# Where does the centre-to-edge potential drop of a collisionless plasma slab come from?

## Question

I am modelling a xenon ion source at 0.2 mTorr with an electron temperature of 4 eV, treating it as a plasma slab between two parallel walls. If an ion starts at rest in the centre and has to reach the Bohm speed at the sheath edge, it must fall through $T_e/2$, and the edge density is then $e^{-1/2}$ = 0.607 of the central density. But ions are created throughout the slab, so they do not all fall through the same potential. How do I find the edge potential and edge density when this is taken into account? What ion flux and ion energies follow at the wall?

## Answer

For ions born at rest and falling without collisions among Boltzmann electrons, the drop is 0.854 $T_e$ and the density ratio is 0.426. Both numbers come from the position of the maximum of the Dawson function. Problems 1 to 4 derive them, Problems 5 and 6 give the profile, flux and energies, and Problem 7 applies the results to your source.

**Premises and conventions**

- The slab is steady, unmagnetised and symmetric about $x=0$, with absorbing walls at $x=\pm l$. We work in the half $x\ge 0$.
- The elementary charge is $q$. The electron temperature $T_e$ is uniform and is measured in volts, so the thermal energy is $qT_e$.
- The potential $\Phi$ is zero at the centre and falls monotonically towards the wall. The normalised drop $\eta=-\Phi/T_e$ therefore rises from zero.
- The electrons obey the Boltzmann relation $n_e=n_0e^{-\eta}$, where $n_0$ is the central density.
- The ions are singly charged and have mass $M$. They are born at rest, at a continuous and positive rate $S(x)$ per unit volume, and move without collisions or recombination.
- We take the limit in which the Debye length divided by $l$ goes to zero. The plasma is then quasineutral up to a thin sheath at the wall, in which no ions are born. The subscript $s$ marks the sheath edge.

The Bohm speed $u_B$ and the speed $v_0$ gained in a fall through $T_e$ are

$$u_B=\sqrt{\frac{qT_e}{M}},\qquad v_0=\sqrt{\frac{2qT_e}{M}}=\sqrt2\,u_B .$$

### Problem 1. The plasma equation

*Find the ion density at a point $x$, and write quasineutrality as an equation for the ion flux as a function of potential.*

**Solution.** An ion born at $x_b$ is pushed outwards, so the ions found at $x$ were born between $0$ and $x$. Energy conservation gives their speed:

$$v=v_0\sqrt{\eta(x)-\eta(x_b)} .$$

The layer $dx_b$ supplies a flux $S(x_b)\,dx_b$, which is conserved on the way to the wall. Its contribution to the density is that flux divided by the local speed. Adding the layers gives

$$n_i(x)=\int_0^x\frac{S(x_b)\,dx_b}{v_0\sqrt{\eta(x)-\eta(x_b)}} . \tag{1}$$

The total ion flux $\Gamma$ vanishes at the centre by symmetry and obeys $d\Gamma/dx=S$. Because $\eta$ is monotonic in $x$, it can serve as the coordinate. Define

$$g(\eta)=\frac{\Gamma}{n_0v_0},\qquad g(0)=0,$$

and label each layer by its birth potential $t=\eta(x_b)$. Then $S(x_b)\,dx_b=n_0v_0\,g'(t)\,dt$, where a prime denotes the derivative with respect to the argument. Setting $n_i=n_e$ in (1) gives

$$e^{-\eta}=\int_0^\eta\frac{g'(t)\,dt}{\sqrt{\eta-t}} . \tag{2}$$

This is the Tonks–Langmuir plasma equation in plane geometry. The source profile, the ion mass and the slab width have all dropped out of it, so $g(\eta)$ is independent of the three.

### Problem 2. The Dawson function appears

*Solve (2) for $g(\eta)$.*

**Solution.** Equation (2) is an Abel integral equation. Multiply it by $(y-\eta)^{-1/2}$ and integrate over $\eta$ from $0$ to $y$. The integrand is non-negative, so the order of the two integrations on the right may be exchanged:

$$\int_0^y\frac{e^{-\eta}\,d\eta}{\sqrt{y-\eta}}=\int_0^y g'(t)\left[\int_t^y\frac{d\eta}{\sqrt{(y-\eta)(\eta-t)}}\right]dt .$$

The substitution $\eta=t+(y-t)\sin^2\theta$ turns the inner integral into $\int_0^{\pi/2}2\,d\theta=\pi$. The right side is therefore $\pi g(y)$. On the left, put $\eta=y-u^2$ to obtain $2e^{-y}\int_0^{\sqrt y}e^{u^2}du$. In terms of the Dawson function

$$D(z)=e^{-z^2}\int_0^z e^{u^2}\,du ,$$

the result is

$$g(\eta)=\frac{2}{\pi}\,D(z),\qquad z=\sqrt\eta . \tag{3}$$

Any solution of (2) must thus have the form (3). Conversely, $e^{-\eta}$ is continuously differentiable, so Abel's inversion theorem guarantees that (3) solves (2).

Differentiating the definition of $D$ gives

$$D'(z)=1-2zD(z),\qquad g'(\eta)=\frac{1-2zD(z)}{\pi z} . \tag{4}$$

### Problem 3. Where the quasineutral solution ends

*Show that the solution cannot be continued beyond a certain potential. Find that potential, the density there and the form of the singularity.*

**Solution.** The continuity equation $d\Gamma/dx=S$ reads

$$\frac{d\eta}{dx}=\frac{S(x)}{n_0v_0\,g'(\eta)} . \tag{5}$$

A positive source and a rising $\eta$ require $g'>0$. We therefore need the sign of $D'$.

From (4), $D'(0)=1$ and $D'(1)$ = −0.0762, which is negative, so $D$ has a stationary point between $0$ and $1$. A further differentiation gives $D''=-2D-2zD'$. At any stationary point with $z>0$ this equals $-2D<0$, so every such point is a strict maximum. Two maxima would have a minimum between them, and hence there is just one. Call its position $z_s$. It satisfies

$$2z_sD(z_s)=1 . \tag{6}$$

Solving (6) numerically gives $z_s$ = 0.9241 and $D(z_s)$ = 0.5410.

As $z$ approaches $z_s$ from below, $g'$ tends to zero while $S$ stays positive, and by (5) the electric field $T_e\,d\eta/dx$ diverges. Beyond $z_s$ the flux (3) would decrease with rising $\eta$, which would need a negative source. The quasineutral solution therefore ends at the maximum of the Dawson function, where

> $\eta_s=z_s^2$ = 0.8540, so that $\Phi(0)-\Phi_s$ = 0.854 $T_e$,
>
> $n_s/n_0=e^{-\eta_s}$ = 0.426.

For the form of the singularity, (3), (4) and (6) give

$$g_s=g(\eta_s)=\frac{1}{\pi z_s},\qquad g''(\eta_s)=-\frac{1}{2\pi z_s^3} .$$

To leading order near the end point $x_s$, we have $g_s-g=(\eta_s-\eta)^2/(4\pi z_s^3)$ and $\Gamma_s-\Gamma=S(x_s)(x_s-x)$. Combining the two,

$$\eta_s-\eta\simeq\left[\frac{4\pi z_s^3\,S(x_s)}{n_0v_0}\,(x_s-x)\right]^{1/2} . \tag{7}$$

The potential stays finite, and the field grows as $(x_s-x)^{-1/2}$.

### Problem 4. The end point is the sheath edge

*The kinetic Bohm criterion states that a thin, collisionless, source-free sheath with a monotonic potential and Boltzmann electrons requires $\langle v^{-2}\rangle\le u_B^{-2}$ for the entering ions, the average being weighted by density. Show that this fails for $0<\eta<\eta_s$ and holds with equality at $\eta_s$.*

**Solution.** Ions born in the interval $dt$ contribute a density $n_0g'(t)\,dt/\sqrt{\eta-t}$ and have $v^2=v_0^2(\eta-t)$. Dividing by the total density $n_0e^{-\eta}$,

$$\langle v^{-2}\rangle=\frac{e^{\eta}}{v_0^2}\int_0^\eta\frac{g'(t)\,dt}{(\eta-t)^{3/2}} . \tag{8}$$

For $0<\eta<\eta_s$ we have $g'(\eta)>0$, and the integral diverges at its upper limit. The newly born slow ions thus violate the criterion, and a sheath cannot start there.

At $\eta_s$ the function $g'(t)$ vanishes linearly, so the integral converges. To evaluate it, split the integral in (2) at a fixed $b$ with $0<b<\eta$, and use $w=\eta-t$ as the variable in the upper part. Differentiating with respect to $\eta$ and returning to $t$ gives

$$-e^{-\eta}=-\frac12\int_0^b\frac{g'(t)\,dt}{(\eta-t)^{3/2}}+\frac{g'(b)}{\sqrt{\eta-b}}+\int_b^\eta\frac{g''(t)\,dt}{\sqrt{\eta-t}} .$$

Now set $\eta=\eta_s$ and integrate the last term by parts. Its boundary term at $t=\eta_s$ vanishes, and its boundary term at $t=b$ cancels the middle term. What remains is

$$\int_0^{\eta_s}\frac{g'(t)\,dt}{(\eta_s-t)^{3/2}}=2e^{-\eta_s} .$$

Equation (8) then gives $\langle v^{-2}\rangle=2/v_0^2=u_B^{-2}$.

The sheath cannot begin before $\eta_s$, and the quasineutral plasma cannot extend beyond it. The singular point is therefore the sheath edge, and for a thin sheath $x_s=l$.

If all ions came from the centre, they would share the speed $v_0\sqrt\eta$, and the same equality would give your $\eta=1/2$. With distributed birth, the slower ions weigh heavily in $\langle v^{-2}\rangle$, and the equality is reached at the larger drop $\eta_s$.

### Problem 5. The profile and the ionisation balance

*Let the ions be produced by electron impact, $S=\nu n_e$, with a constant ionisation frequency $\nu$. Find $x(\eta)$ and the value of $\nu$ that a steady state requires.*

**Solution.** With this source, (5) becomes $dx=(v_0/\nu)\,e^{\eta}\,dg$, and $dg=(2/\pi)D'(z)\,dz$. Hence

$$x=\frac{2v_0}{\pi\nu}\int_0^z e^{u^2}D'(u)\,du=\frac{v_0}{\pi\nu}\,e^{z^2}\left[z+(1-2z^2)D(z)\right] . \tag{9}$$

To verify the closed form, note that it vanishes at $z=0$ and that, by (4), the derivative of $e^{z^2}[z+(1-2z^2)D]$ is $2e^{z^2}(1-2zD)$.

At the edge, (6) reduces the square bracket to $1/(2z_s)$. The condition $x_s=l$ then fixes the ionisation frequency:

$$\frac{\nu l}{u_B}=\frac{e^{\eta_s}}{\sqrt2\,\pi z_s} . \tag{10}$$

The right side equals 0.572. Dividing (9) by its edge value gives a profile without parameters,

$$\frac{x}{l}=2z_s\,e^{\eta-\eta_s}\left[z+(1-2z^2)D(z)\right] .$$

| $\eta$ | $n/n_0$ | $x/l$ |
|---|---|---|
| 0 | 1 | 0 |
| 1/8 | 0.882 | 0.533 |
| 1/4 | 0.779 | 0.720 |
| 1/2 | 0.607 | 0.917 |
| 3/4 | 0.472 | 0.993 |
| 0.854 | 0.426 | 1 |

The drop reaches $T_e/2$ at $x/l$ = 0.917. The remaining 0.354 $T_e$ falls across the last 8.3 % of the half-width. Inserting (10) in (7) gives the final approach to the edge as $\eta_s-\eta\simeq\sqrt{2\eta_s(1-x/l)}$.

A vertical tangent at $x=l$ ends both the potential drop $\eta$ and the density $n/n_0$, plotted here against $x/l$ for the source $S=\nu n_e$. Both curves are flat at the centre and steepen outwards, reaching the finite edge values $\eta_s$ = 0.854 and $n_s/n_0$ = 0.426. The vertical line at $x/l$ = 0.917 marks where the drop passes $T_e/2$, and the rest of the fall takes place in the narrow layer to its right.

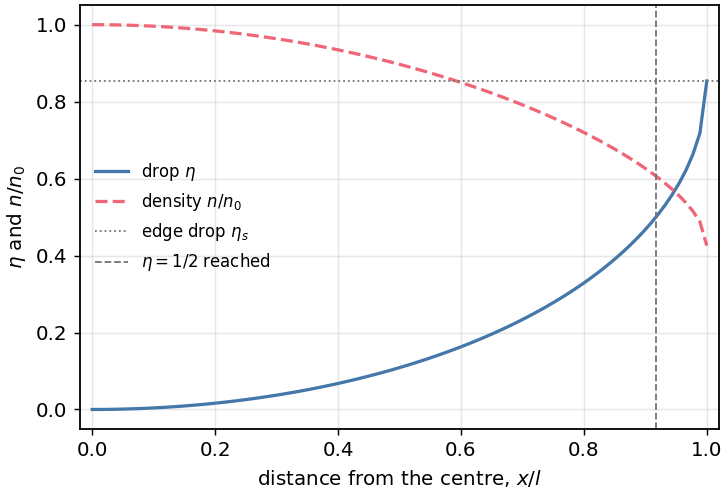

### Problem 6. Flux and ion energies

*Find the ion flux, mean speed and mean energy at the sheath edge. Then find the potential of a floating wall and the energies of the ions that strike it.*

**Solution.** The edge flux is $n_0v_0g_s$, that is,

$$\Gamma_s=\frac{\sqrt2}{\pi z_s}\,n_0u_B . \tag{11}$$

Numerically, $\Gamma_s$ = 0.487 $n_0u_B$. The density-weighted mean speed at the edge is $\Gamma_s/n_s$ = 1.14 $u_B$, so the flux exceeds $n_su_B$ by that factor.

For the source of Problem 5, the balance $\nu\bar n\,l=\Gamma_s$ determines the density $\bar n$ averaged over the slab. Equations (10) and (11) give $\bar n=2n_s$ = 0.851 $n_0$.

An ion born at $t$ crosses the edge with energy $qT_e(\eta_s-t)$, and such ions make up the fraction $g'(t)\,dt/g_s$ of the flux. Integrating by parts, the flux-weighted mean energy $\bar E_s$ obeys

$$\frac{\bar E_s}{qT_e}=\frac1{g_s}\int_0^{\eta_s}(\eta_s-t)\,g'(t)\,dt=\frac1{g_s}\int_0^{\eta_s}g(t)\,dt .$$

Put $t=z^2$ and use $2zD=1-D'$. The last integral becomes $(2/\pi)[z_s-D(z_s)]$, and with (6),

$$\bar E_s=(2\eta_s-1)\,qT_e . \tag{12}$$

This is 0.708 $qT_e$, whereas an ion from the centre arrives with 0.854 $qT_e$.

A floating wall draws no net current. Let its normalised potential drop be $\eta_w>\eta_s$, and take the electron flux to it to be the one-way flux of a Maxwellian of density $n_0e^{-\eta_w}$. The ion flux is conserved across the sheath, so with electron mass $m$,

$$n_0e^{-\eta_w}\sqrt{\frac{qT_e}{2\pi m}}=\Gamma_s ,\qquad \eta_w=\frac12\ln\frac{\pi\eta_sM}{4m} . \tag{13}$$

Each ion gains $qT_e(\eta_w-\eta_s)$ in the sheath. The impact energies therefore run from $qT_e(\eta_w-\eta_s)$ to $qT_e\eta_w$, with the flux-weighted mean

$$\bar E_w=(\eta_w+\eta_s-1)\,qT_e . \tag{14}$$

The full width of the energy distribution is $\eta_s\,qT_e$, set by the drop inside the plasma.

### Problem 7. The xenon source

*Apply the results to xenon ions of mass 131.29 amu at $p$ = 0.2 mTorr and $T_e$ = 4 V, with floating walls. For the model source, assume a gas temperature $T_g$ = 300 K, a half-width $l$ = 4 cm, a central density $n_0$ = 10¹⁷ m⁻³ and a constant ion–atom cross section $\sigma$ = 10⁻¹⁸ m². Compare the scales that enter the premises, then find the edge values and the wall values.*

**Solution.** The ideal gas law gives the atom density $n_g=p/(k_BT_g)$ = 6.44 × 10¹⁸ m⁻³. Three ratios, all resting on the assumed parameters, bear on the premises:

- **Birth at rest.** The thermal energy of the atoms compares with that of the electrons as $k_BT_g/(qT_e)$ = 0.0065.
- **Thin sheath.** The edge Debye length is $\lambda_D=\sqrt{\varepsilon_0T_e/(qn_s)}$ = 0.072 mm, so $\lambda_D/l$ = 0.0018.
- **Free fall.** The ion mean free path among stationary atoms is $\lambda_i=1/(n_g\sigma)$ = 15.5 cm, or 3.9 times $l$. No free-fall path is longer than $l$, so the probability of a collision along one is at most $1-e^{-l/\lambda_i}$ = 0.23.

The following values of the collisionless model depend on $T_e$ and $M$, and on none of the assumed parameters.

| Quantity | Formula | Value |
|---|---|---|
| Bohm speed | $\sqrt{qT_e/M}$ | 1.71 km/s |
| Centre-to-edge drop | $\eta_sT_e$ | 3.42 V |
| Mean ion speed at the edge | $\Gamma_s/n_s$ | 1.96 km/s |
| Mean ion energy at the edge | (12) | 2.83 eV |
| Centre-to-wall drop | $\eta_wT_e$, from (13) | 24.0 V |
| Sheath drop | $(\eta_w-\eta_s)T_e$ | 20.6 V |
| Mean impact energy | (14) | 23.4 eV |

With the assumed central density, the edge density is $n_s$ = 4.26 × 10¹⁶ m⁻³. Equation (11) gives a flux of 8.35 × 10¹⁹ m⁻² s⁻¹ to each wall, which is an ion current density $q\Gamma_s$ = 13.4 A/m². Your estimate $e^{-1/2}n_0u_B$ is larger than this flux by a factor of 1.25.

With the assumed half-width, (10) requires $\nu$ = 2.45 × 10⁴ s⁻¹. To be steady at this pressure and electron temperature, the model source therefore needs an ionisation rate coefficient $\nu/n_g$ = 3.81 × 10⁻¹⁵ m³/s.

In the collisionless model of your source, the potential falls by **3.42 V** from the centre to the sheath edge, in place of the 2.0 V given by $T_e/2$. The density there is **0.426** of its central value, and the xenon ions strike a floating wall with energies between 20.6 eV and 24.0 eV.